# Depth-of-focus gain of immersion at fixed pitch: two routes

## Setup and conventions

I image lines of pitch $p$ with light of vacuum wavelength $\lambda$, first through a dry gap of index 1, then through a liquid of index $n>1$. The pitch, the wavelength and the on-axis coherent illumination stay the same. The pupil passes the diffraction orders $0$ and $\pm1$ and no others. I write

$$k=\frac{2\pi}{\lambda},\qquad q=\frac{2\pi}{p},\qquad s=\frac{\lambda}{p}=\frac{q}{k},\qquad 0<s<1 .$$

The $x$ axis runs across the lines, and $z$ is the distance from best focus, measured in the medium that fills the gap. The electric field points along the lines, so the three orders add as scalars. At $z=0$ they are in phase at $x=0$, with positive amplitudes $a_0$ for order $0$ and $a_1$ for each of $\pm1$. There is no reflected wave and no absorption.

Depth of focus needs a criterion. Let $F(z)$ be the coefficient of $\cos qx$ in the intensity. I define DOF as the full length of the interval around $z=0$ on which $F(z)\ge\gamma F(0)$, with the same fixed $\gamma$ between 0 and 1 for both media.

The claim to derive is

$$\boxed{\;G(s)=\frac{\mathrm{DOF}_{\rm wet}}{\mathrm{DOF}_{\rm dry}}=\frac{1-\sqrt{1-s^2}}{n-\sqrt{n^2-s^2}}\;}$$

## Route A: solve the wave equation away from focus

I treat a gap of index $n$ and set $n=1$ at the end for the dry case. With time factor $e^{-i\omega t}$, the field obeys

$$\frac{\partial^2E}{\partial x^2}+\frac{\partial^2E}{\partial z^2}+n^2k^2E=0,\qquad E(x,0)=a_0+2a_1\cos qx .$$

The focal field contains a constant and one cosine, so I try

$$E(x,z)=u_0(z)+u_1(z)\cos qx .$$

The functions $1$ and $\cos qx$ are linearly independent, so the wave equation splits into

$$u_0''=-n^2k^2u_0,\qquad u_1''=-(n^2k^2-q^2)\,u_1 .$$

Since $q=ks$ and $s$ is smaller than the index of either gap, both equations have oscillating solutions. I keep the ones that travel towards $+z$ and match them to the focal field:

$$u_0=a_0e^{inkz},\qquad u_1=2a_1e^{ikz\sqrt{n^2-s^2}} .$$

Taking out the common factor $e^{inkz}$ gives

$$E=e^{inkz}\left[a_0+2a_1e^{-i\Phi}\cos qx\right],\qquad \Phi(z)=kz\left(n-\sqrt{n^2-s^2}\right).$$

The common factor has modulus 1. The intensity is therefore

$$|E|^2=a_0^2+4a_0a_1\cos\Phi\,\cos qx+4a_1^2\cos^2qx .$$

The last term equals $2a_1^2(1+\cos2qx)$. It contributes nothing to the coefficient of $\cos qx$, so

$$F(z)=4a_0a_1\cos\Phi(z),\qquad \frac{F(z)}{F(0)}=\cos\Phi(z).$$

Going outwards from focus, the criterion is first met with equality at $|\Phi|=\arccos\gamma$. The two limits lie symmetrically about $z=0$, and

$$\mathrm{DOF}(n)=\frac{2\arccos\gamma}{k\left(n-\sqrt{n^2-s^2}\right)}=\frac{\lambda\arccos\gamma}{\pi\left(n-\sqrt{n^2-s^2}\right)} .$$

I divide this by its value at $n=1$. The factor $\lambda\arccos\gamma/\pi$ cancels, and the boxed ratio remains. The amplitudes cancelled earlier, in $F(z)/F(0)$, so they need not be equal in the two exposures.

## Route B: follow the tilted fringes

Here I solve no differential equation. I take the three orders as plane waves in the gap, combine them two at a time, and watch where the fringes go.

**Angle of the first order.** In the medium the wavelength is $\lambda/n$. Let order $+1$ travel at angle $\theta_n$ to the axis. Along a line of constant $z$ the phase of order $0$ is constant, while that of order $+1$ advances by one cycle over the distance $\lambda/(n\sin\theta_n)$. This distance is the pitch, hence

$$\sin\theta_n=\frac{\lambda}{np}=\frac{s}{n}.$$

**Tilt of the fringes.** A bright fringe of the pair $(0,+1)$ is a line of constant phase difference. Let $\hat{\mathbf e}_0$ and $\hat{\mathbf e}_1$ be the unit vectors along the two beams. Both waves have the same wavelength, so a displacement $\mathbf d$ leaves the phase difference unchanged if

$$\mathbf d\cdot(\hat{\mathbf e}_1-\hat{\mathbf e}_0)=0 .$$

The vector $\hat{\mathbf e}_0+\hat{\mathbf e}_1$ satisfies this condition, because the two unit vectors have equal length. It bisects the angle between the beams. The fringes therefore lean at $\theta_n/2$ to the axis, and over a distance $z$ they move sideways by

$$\delta=z\tan\frac{\theta_n}{2}.$$

By mirror symmetry, the fringes of the pair $(0,-1)$ move by $-\delta$.

**Loss of modulation.** Each of these pairs contributes an interference term of amplitude $2a_0a_1$ and period $p$. The pair $(+1,-1)$ gives fringes of period $p/2$ and does not enter $F$. The sum of the two shifted patterns is

$$2a_0a_1\left[\cos q(x-\delta)+\cos q(x+\delta)\right]=4a_0a_1\cos(q\delta)\cos qx .$$

So $F(z)/F(0)=\cos(q\delta)$. The criterion fixes the largest permitted fringe shift,

$$\delta_{\max}=\frac{p}{2\pi}\arccos\gamma ,$$

which does not depend on the medium. The depth of focus is $2\delta_{\max}/\tan(\theta_n/2)$, and the gain is a ratio of two slopes:

$$G=\frac{\tan(\theta_1/2)}{\tan(\theta_n/2)} ,$$

where $\theta_1$ is the angle in the dry gap.

**Back to the pitch.** The half-angle identity gives

$$\tan\frac{\theta_n}{2}=\frac{1-\cos\theta_n}{\sin\theta_n}=\frac{1-\sqrt{1-s^2/n^2}}{s/n}=\frac{n-\sqrt{n^2-s^2}}{s}.$$

With the same expression at $n=1$, the factors $s$ cancel and the boxed ratio follows again.

## Limits and monotonic rise

For either medium, $(n-\sqrt{n^2-s^2})(n+\sqrt{n^2-s^2})=s^2$. I use this in the numerator and the denominator:

$$G(s)=\frac{n+\sqrt{n^2-s^2}}{1+\sqrt{1-s^2}} .$$

This form gives $G\to n$ as $s\to0$ and $G\to n+\sqrt{n^2-1}$ as $s\to1$. Between these limits,

$$\frac{d\ln G}{ds}=\frac{s}{\sqrt{1-s^2}\left(1+\sqrt{1-s^2}\right)}-\frac{s}{\sqrt{n^2-s^2}\left(n+\sqrt{n^2-s^2}\right)}>0 ,$$

because each factor in the first denominator is smaller than its partner in the second. The gain rises as the pitch shrinks towards $\lambda$.

## Numbers for a KrF model exposure

I take lines of pitch 300 nm, an assumed vacuum wavelength of 248 nm for the KrF laser, and a model liquid in place of water with an assumed index of 1.4. For the tolerance I use an assumed $\gamma=$ 0.8. Then $s=$ 0.827. The second orders would need a transverse wave number of $2s=$ 1.65 in units of $k$. This exceeds the index of either gap, so they cannot propagate. A pupil with numerical aperture above $s$ passes the three orders I need.

| Quantity | Dry gap | Model liquid |
|---|---:|---:|
| First-order angle (degrees) | 55.8 | 36.2 |
| Fringe slope $\tan(\theta/2)$ | 0.529 | 0.327 |
| DOF (nm) | 116 | 188 |

The gain is $G=$ 1.62. It lies between the small-$s$ limit 1.4 and the limit 2.38 at $s=1$. Replacing $G$ by $n$ would understate the model's gain by 13.5 percent. The two DOF values depend on the chosen $\gamma$; their ratio does not.

The first-order angle $\theta_1$ in the dry gap, with $\sin\theta_1=s$, is varied in the plot of the gain $G$ at fixed liquid index $n=$ 1.4. The curve leaves the small-$s$ limit $n$ slowly, passes 1.62 at the model exposure and climbs to 2.38 as the dry first order approaches grazing direction.

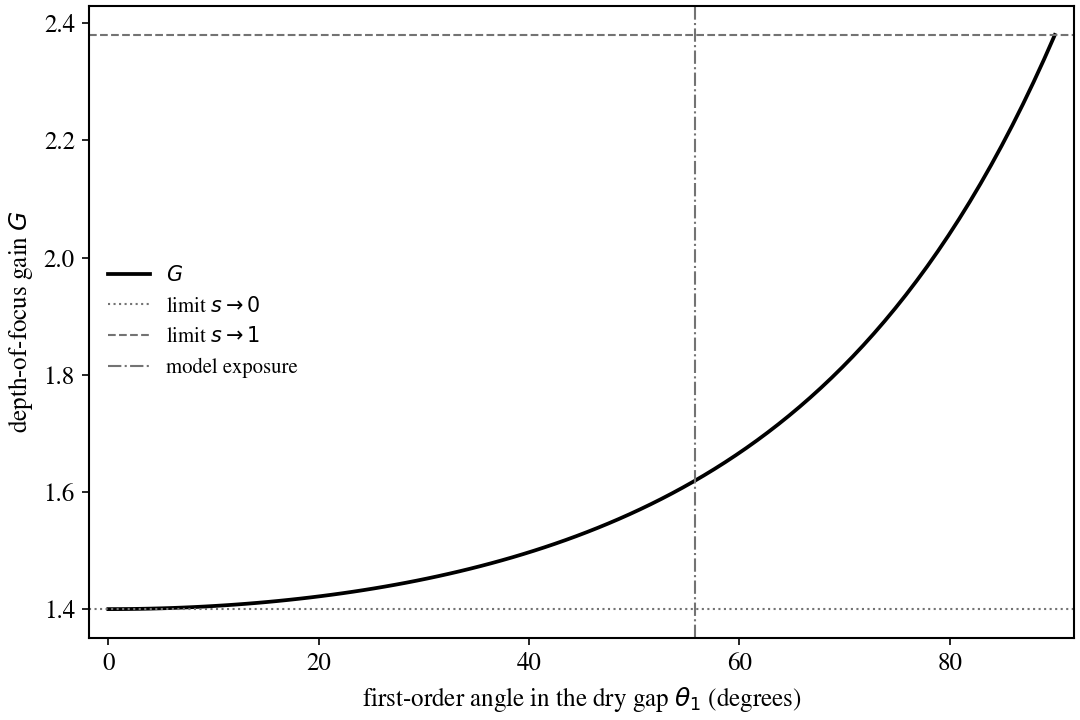

## What each route assumes

**Both routes** assume coherent on-axis illumination, three orders with equal $\pm1$ amplitudes, no aberration at best focus, the field along the lines, and a uniform lossless gap without a reflected wave. Both compare the media at the same $p$, $\lambda$ and $\gamma$.

**Route A** assumes the scalar wave equation, the field in the focal plane and propagation towards $+z$. The angles of the orders are not an input: the longitudinal wave numbers come out of the separated equations.

**Route B** assumes that each order is already a plane wave of wavelength $\lambda/n$, and that the intensity of a superposition is the sum of the separate intensities and the pairwise interference terms. The rest is geometry: the pitch fixes the beam angle, the bisector fixes the fringe tilt, and the opposite sideways shifts fix the loss of modulation.